# Appendix: Capacitive field division in an interlayer/high-k stack

## A. Conventions and result

A gate stack has two planar dielectric layers. The interlayer, of thickness $t_1$ and relative permittivity $k_1$, lies on the semiconductor. The high-k layer, of thickness $t_2$ and relative permittivity $k_2$, lies between the interlayer and the gate. SI units are used throughout.

The coordinate $x$ runs from the semiconductor surface, $x=0$, to the gate, $x=t_1+t_2$. The internal interface is at $x=t_1$. The electrostatic potential $\varphi$ satisfies

$$\varphi(0)=0,\qquad \varphi(t_1+t_2)=V .$$

The stack voltage $V$ is thus the potential difference between the two faces of the dielectric stack. Band bending in the semiconductor and the work-function difference between gate and semiconductor are not part of it.

The field $E=d\varphi/dx$ is counted positive when it points from the gate towards the semiconductor. The displacement $D=\varepsilon_0 kE$ is counted in the same direction. Neither the layers nor the internal interface hold free charge. The result is

$$E_1=\frac{V}{t_1+t_2\,k_1/k_2},\qquad E_2=\frac{k_1}{k_2}\,E_1 . \tag{1}$$

For $k_1<k_2$ the interlayer carries the field of larger magnitude. A reversal of $V$ reverses both fields and leaves their ratio unchanged.

The numerical example is a model of 1 nm Al₂O₃ under 4 nm HfO₂ on InGaAs. The permittivities of the model layers are assumed to be $k_1=$ 8 and $k_2=$ 20. The stack voltage is 2 V. The numbers below belong to this model.

## B. First derivation: flux balance and potential drop

**Step 1: the displacement is uniform.** Take a flat box of area $A$ with faces at $x_a<x_b$, both inside the stack. By planar symmetry the displacement is normal to the layers, so no flux leaves through the side walls. At $x_b$ the outward normal points towards the gate, and the outward flux is $-D(x_b)A$. At $x_a$ the outward normal points towards the semiconductor, and the outward flux is $+D(x_a)A$. Gauss's law equates their sum to the enclosed free charge, which is zero:

$$D(x_a)-D(x_b)=0 . \tag{2}$$

The two faces may lie in the same layer or on opposite sides of the internal interface. One value $D$ therefore holds throughout the stack, and

$$\varepsilon_0k_1E_1=\varepsilon_0k_2E_2=D .$$

This gives the second part of (1). Since $k_1$ and $k_2$ are constants within their layers, each field is uniform in its layer.

**Step 2: the voltage fixes the displacement.** The potential difference is the integral of $E=D/(\varepsilon_0k)$ over the stack:

$$V=\int_0^{t_1+t_2}\frac{D}{\varepsilon_0k(x)}\,dx
=\frac{D}{\varepsilon_0}\left(\frac{t_1}{k_1}+\frac{t_2}{k_2}\right). \tag{3}$$

Hence

$$D=\frac{\varepsilon_0V}{t_1/k_1+t_2/k_2}.$$

**Step 3: the interlayer field.** Division by $\varepsilon_0k_1$ gives

$$E_1=\frac{V}{k_1\left(t_1/k_1+t_2/k_2\right)}
=\frac{V}{t_1+t_2k_1/k_2},$$

which completes (1). In the model stack the values are:

| Quantity | Interlayer | High-k layer |
|---|---|---|
| Thickness (nm) | 1 | 4 |
| Relative permittivity (assumed) | 8 | 20 |
| Field (V/nm) | 0.769 | 0.308 |
| Voltage across the layer (V) | 0.769 | 1.23 |

**Field and voltage are divided differently.** The ratio of the layer voltages is

$$\frac{V_1}{V_2}=\frac{E_1t_1}{E_2t_2}=\frac{t_1k_2}{t_2k_1}.$$

In the model stack the interlayer has the larger field and the smaller voltage, because the high-k layer is thick enough to outweigh the ratio of permittivities.

**Comparison with the mean field.** The mean field is $\bar E=V/(t_1+t_2)$, here 0.400 V/nm. The interlayer field exceeds it by the factor

$$\frac{E_1}{\bar E}=\frac{t_1+t_2}{t_1+t_2k_1/k_2}, \tag{4}$$

which is 1.92 in the model. For $k_1<k_2$ and finite positive thicknesses, this factor lies between 1 and $k_2/k_1$. The lower bound follows because the denominator is smaller than the numerator. The upper bound follows from

$$\frac{k_2}{k_1}\left(t_1+t_2\frac{k_1}{k_2}\right)=t_1\frac{k_2}{k_1}+t_2>t_1+t_2 .$$

The factor approaches $k_2/k_1$ when $t_2/t_1$ grows without bound.

The high-k thickness $t_2$ is varied in the plot of the two layer fields and the mean field, with $t_1=$ 1 nm, $k_1=$ 8, $k_2=$ 20 and $V=$ 2 V held fixed. All three fields fall as the high-k layer thickens, with $E_1$ above $\bar E$ and $E_2$ below it throughout.

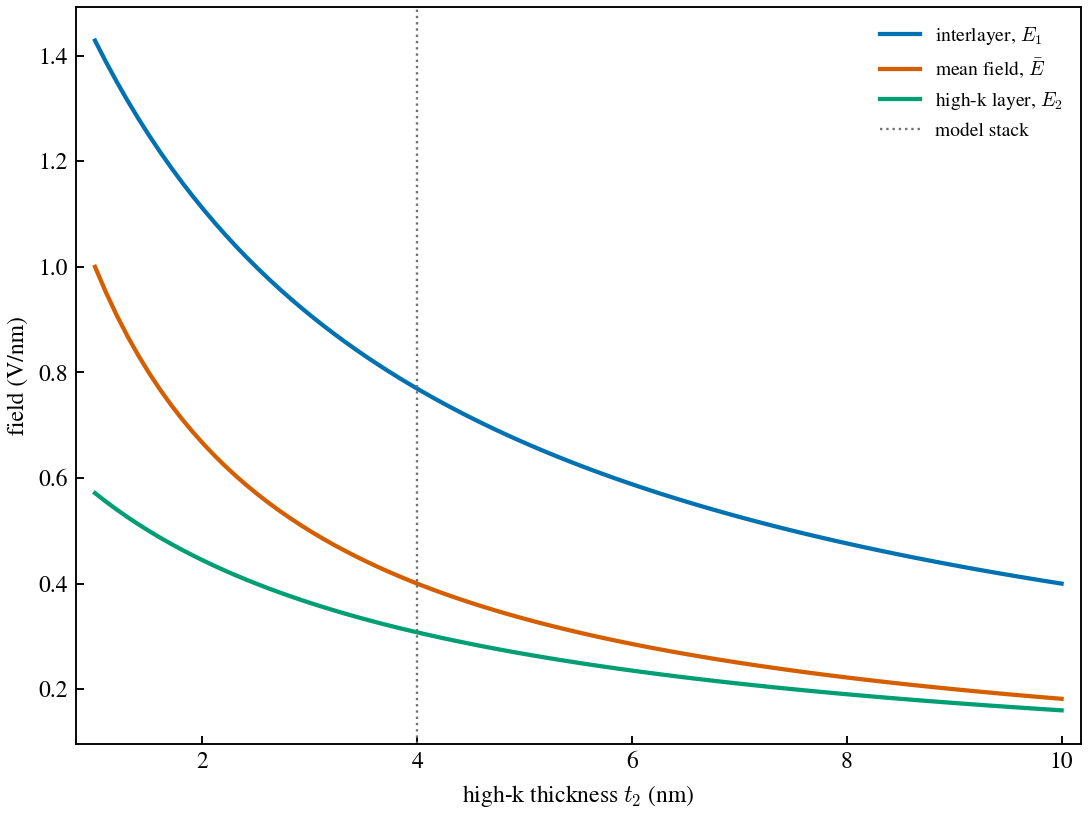

**Bound charge at the interface.** The absence of free charge does not imply the absence of polarisation charge. Gauss's law for $\varepsilon_0E$ counts all charge, and the same flat box around the interface gives a bound sheet charge

$$\sigma_b=\varepsilon_0(E_1-E_2).$$

In the model this equals 2.55 × 10¹² positive elementary charges per cm². It is the source of the step in the field and is already contained in the permittivities.

**Consequence for sequential breakdown.** Suppose that the interlayer turns into a conductor over the whole area, at the potential of the semiconductor surface, while $V$ is held. The high-k layer then carries all of $V$, and its field rises from $E_2$ to $V/t_2$. From (1),

$$\frac{V/t_2}{E_2}=1+\frac{t_1k_2}{t_2k_1}. \tag{5}$$

In the model the high-k field rises to 0.500 V/nm, a factor of 1.62.

## C. Second derivation: least field energy

This derivation starts from Dirichlet's principle instead of a flux balance. The principle applies to a linear dielectric of positive permittivity, free of free charge, between surfaces at fixed potentials, with no flux through the remaining boundary. Among all continuous trial potentials with the prescribed surface values, the electrostatic potential gives the least field energy.

For a trial potential that depends on $x$, the energy per area is

$$W[\varphi]=\frac{\varepsilon_0}{2}\int_0^{t_1+t_2}k(x)\left(\frac{d\varphi}{dx}\right)^2dx . \tag{6}$$

The minimum is found in two stages. The first stage fixes the voltage across each layer and finds the best field profile within it. The second finds the best division of the voltage.

**Step 1: the best profile within a layer.** Let layer $i$ carry the voltage $V_i$. Write its trial field as the mean plus a deviation,

$$\frac{d\varphi}{dx}=\frac{V_i}{t_i}+g_i(x),\qquad \int_{\text{layer }i}g_i\,dx=0 .$$

The integral of $g_i$ vanishes because the mean already accounts for the whole drop. The cross term in the square therefore vanishes on integration:

$$\int_{\text{layer }i}\left(\frac{d\varphi}{dx}\right)^2dx=\frac{V_i^2}{t_i}+\int_{\text{layer }i}g_i^2\,dx . \tag{7}$$

The last term is non-negative and is zero for $g_i=0$. The least energy at given $V_i$ thus belongs to a uniform field $V_i/t_i$.

**Step 2: the best division of the voltage.** Continuity of the potential requires $V_1+V_2=V$. Define the capacitances per area

$$c_1=\frac{\varepsilon_0k_1}{t_1},\qquad c_2=\frac{\varepsilon_0k_2}{t_2}.$$

The energy that remains to be minimised depends on one variable, the potential $V_1$ of the internal interface:

$$W(V_1)=\frac{c_1}{2}V_1^2+\frac{c_2}{2}(V-V_1)^2 . \tag{8}$$

Completing the square gives

$$W(V_1)=\frac{c_1+c_2}{2}\left(V_1-\frac{c_2V}{c_1+c_2}\right)^2+\frac{1}{2}\,\frac{c_1c_2}{c_1+c_2}\,V^2 . \tag{9}$$

The first term is non-negative, so the minimum lies at

$$V_1=\frac{c_2}{c_1+c_2}\,V . \tag{10}$$

**Step 3: the fields.** Insert the capacitances into (10) and multiply numerator and denominator by $t_1t_2/(\varepsilon_0k_2)$:

$$V_1=\frac{k_2/t_2}{k_1/t_1+k_2/t_2}\,V=\frac{t_1}{t_1+t_2k_1/k_2}\,V .$$

Division by $t_1$ gives $E_1$ as in (1). The remaining voltage gives

$$E_2=\frac{V-V_1}{t_2}=\frac{1}{t_2}\,\frac{t_2k_1/k_2}{t_1+t_2k_1/k_2}\,V=\frac{k_1}{k_2}E_1 .$$

The equality $k_1E_1=k_2E_2$, which the first derivation obtained from Gauss's law, appears here as a property of the energy minimum.

**Step 4: trial potentials that vary in the plane.** Let the trial potential also depend on the lateral coordinates. Lateral field components add a non-negative energy density. Along every line normal to the layers the potential still rises by $V$, so the normal component contributes at least the minimum of (9) per area. No such trial potential has an energy below that of the planar solution.

**Energy comparison in the model.** The least energy is 0.0545 J/m². A trial potential with the same field $\bar E$ in both layers has the energy

$$W_{\text{eq}}=\frac{\varepsilon_0}{2}(k_1t_1+k_2t_2)\bar E^2,$$

which is 0.0623 J/m². The difference equals the squared term in (9) evaluated at $V_1=\bar Et_1$. A uniform field throughout the stack meets the voltage condition but fails the energy condition.

## D. What each route assumes

### Premises shared by both routes

Both routes use static fields, flat parallel layers, a scalar permittivity that is constant within each layer, and a given potential difference between the two faces. Both take the layers and their interface to be free of free charge. The charges of the gate and of the semiconductor lie outside the interval $0<x<t_1+t_2$.

### Premises of the first route

The first route uses Gauss's law, the existence of an electrostatic potential, and planar symmetry. The symmetry removes the flux through the side walls of the box.

It does not need a linear response. If each layer has its own relation $D_i(E_i)$, Gauss's law and the voltage condition still give

$$D_1(E_1)=D_2(E_2),\qquad t_1E_1+t_2E_2=V .$$

Equation (1) then holds implicitly, with $k_i=D_i/(\varepsilon_0E_i)$ taken at the fields that solve these two equations.

### Premises of the second route

The second route uses Dirichlet's principle and therefore its conditions: linear response, positive permittivity, fixed surface potentials and no flux through the side walls of the stack. It does not presuppose a planar potential, since Step 4 compares the planar solution with laterally varying ones.

Linearity enters through the energy density $\tfrac12DE$. For a nonlinear layer with $D=\varepsilon_0k(E+\beta E^3)$, where $\beta$ is a constant, the derivative of this density is

$$\frac{d}{dE}\left(\tfrac12DE\right)=\varepsilon_0k(E+2\beta E^3),$$

which differs from $D$ when $\beta E\neq0$. The density that restores agreement with the first route is the coenergy density

$$w_i(E)=\int_0^{E}D_i(E')\,dE' .$$

With it, the derivative of the coenergy per area with respect to the interface potential becomes

$$\frac{d}{dV_1}\left[t_1w_1\!\left(\frac{V_1}{t_1}\right)+t_2w_2\!\left(\frac{V-V_1}{t_2}\right)\right]=D_1-D_2,$$

and its zero is the continuity of $D$.

### The premise of an uncharged interface

Let the interface hold a free sheet charge $\sigma$. In the first route, the box around the interface encloses $\sigma$, and (2) becomes

$$\varepsilon_0k_1E_1-\varepsilon_0k_2E_2=\sigma .$$

In the second route, the function to be minimised at fixed surface potentials becomes $W(V_1)-\sigma V_1$. Its derivative vanishes under the same condition. With the voltage condition, both routes give

$$E_1=\frac{V+\sigma t_2/(\varepsilon_0k_2)}{t_1+t_2k_1/k_2},\qquad E_2=\frac{k_1}{k_2}E_1-\frac{\sigma}{\varepsilon_0k_2}. \tag{11}$$

For an assumed density of 10¹² positive elementary charges per cm², the interlayer field of the model rises by 0.0139 V/nm. The high-k field falls by 0.00348 V/nm, so that the total voltage is unchanged.

The two fields become equal at

$$\sigma=-\varepsilon_0(k_2-k_1)\frac{V}{t_1+t_2}. \tag{12}$$

In the model this is a density of 2.65 × 10¹³ trapped electrons per cm². By (11), a still more negative charge lowers $E_1$ and raises $E_2$, so that $E_2>E_1$ with the signs of section A. The ordering $E_1>E_2$ therefore rests on the charge state of the interface as well as on $k_1<k_2$.

### The premise of capacitive division under leakage

Conduction can charge the interface. Let the layers have constant ohmic conductivities $\gamma_1$ and $\gamma_2$, and let $V$ be applied as a step at time $t=0$ with an uncharged interface. Fields in the layers are again taken as uniform. Charge conservation at the interface reads

$$\frac{d\sigma}{dt}=\gamma_2E_2-\gamma_1E_1,\qquad \sigma=\varepsilon_0(k_1E_1-k_2E_2).$$

Elimination of $E_2=(V-t_1E_1)/t_2$ leaves a linear first-order equation for $E_1$. Its solution is

$$E_1(t)=E_1^{\infty}+\left[E_1(0)-E_1^{\infty}\right]e^{-t/\tau}, \tag{13}$$

with

$$E_1^{\infty}=\frac{\gamma_2V}{\gamma_1t_2+\gamma_2t_1},\qquad
\tau=\varepsilon_0\,\frac{k_1t_2+k_2t_1}{\gamma_1t_2+\gamma_2t_1}.$$

The initial value $E_1(0)$ is the capacitive field of (1). Because $1-e^{-t/\tau}\le t/\tau$, the departure from it is at most $|E_1^{\infty}-E_1(0)|\,t/\tau$. Capacitive division thus describes times short compared with $\tau$. If $\gamma_2/\gamma_1=k_2/k_1$, then $E_1^{\infty}=E_1(0)$, the interface stays uncharged, and (1) holds at all times after the step.